Hi Thandeka,

You want atoms from a $J=4$ level to arrive in the top beam, $m'=4$, with the neighbouring beam, $m'=3$, empty. You can prepare $m=1$, 2 or 3 along an axis tilted by $\beta$ from the analyser axis ($m$ and $m'$ are the projections on these two axes, in units of $\hbar$). My recommendation is **$m=3$ with a tilt of 41.4°**. The curves are exact quantum probabilities for a pure state and an ideal analyser.

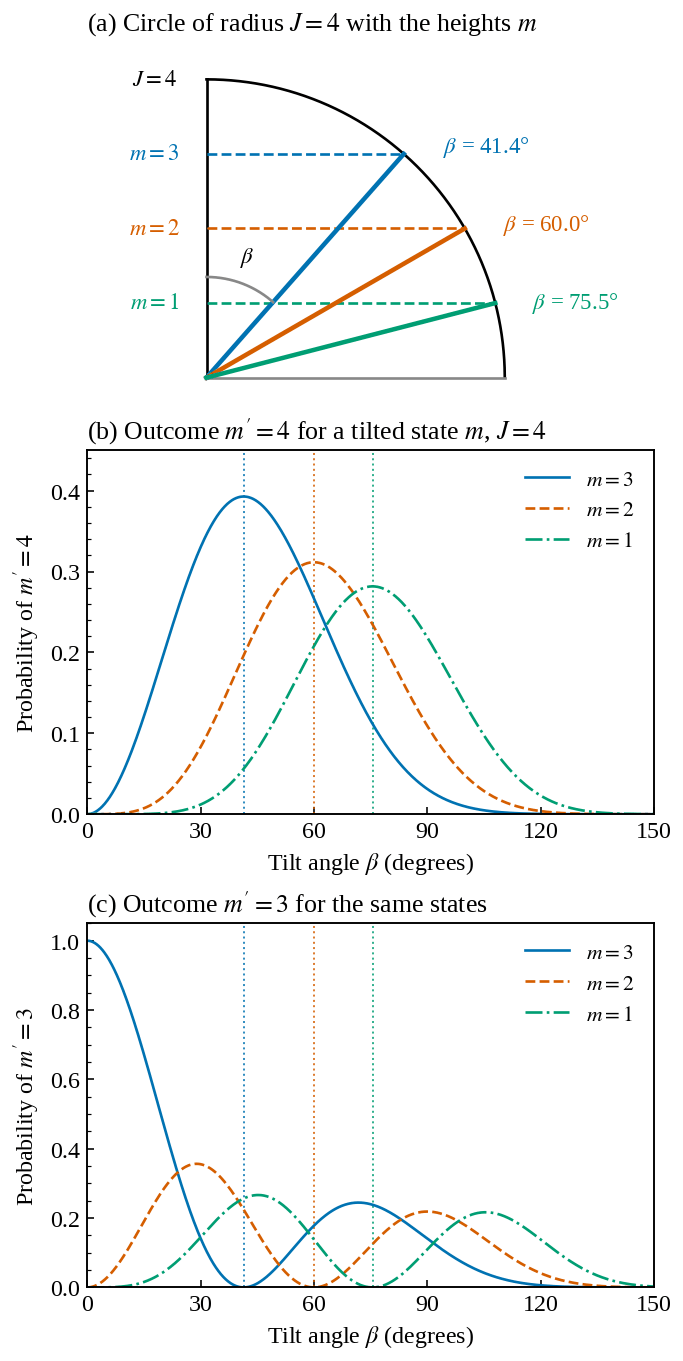

Follow each dotted line from (b) down into (c). In (b) it passes through the maximum of the curve of its own colour, and in (c) the same colour touches zero. So all three states can give you an empty $m'=3$ beam, and the choice comes down to yield: compare the three peak heights in (b). The blue peak also tells you what fraction of your atoms you'll collect. The rest go to $m'=2$ or lower, so your beam is two steps away from its nearest occupied neighbour.

The coincidence is exact. A small extra rotation mixes each $m'$ only with the values one step above and below. The top value has nothing above it, so its amplitude can change only through $m'=3$. Where the $m'=4$ amplitude is at its maximum it has stopped changing, and the $m'=3$ amplitude must therefore be zero. This means you can align without watching the weak beam: adjust the tilt until the $m'=4$ signal peaks, and $m'=3$ goes dark by itself.

Panel (a) gives the angle for each state, $\cos\beta=m/4$. For the tolerance, use the ratio of the two beams:

$$\frac{P(m'=3)}{P(m'=4)}=\frac{(4\cos\beta-m)^2}{2\sin^2\beta}\approx 8\,\delta^2,$$

where $\delta$ is the error in the tilt, in radians, and the last form holds for small errors. An error of 2° (0.035 rad) gives about 1%, and 5° gives about 6%. The small-error rule is the same for all three states, so choosing $m=3$ for its yield costs you nothing in alignment.

Do reset the tilt if you change the state. Suppose the apparatus is still at 60° from a run with $m=2$, and you load $m=3$. Read the blue curves at the orange dotted line: about 0.27 in (b) and 0.18 in (c). That is two atoms in the unwanted beam for every three in the one you want.

If $m=3$ turns out to be hard to prepare, use $m=2$ at 60°. You'd lose about a fifth of the yield, and the $m'=3$ beam would be just as empty.

Best,
Mateo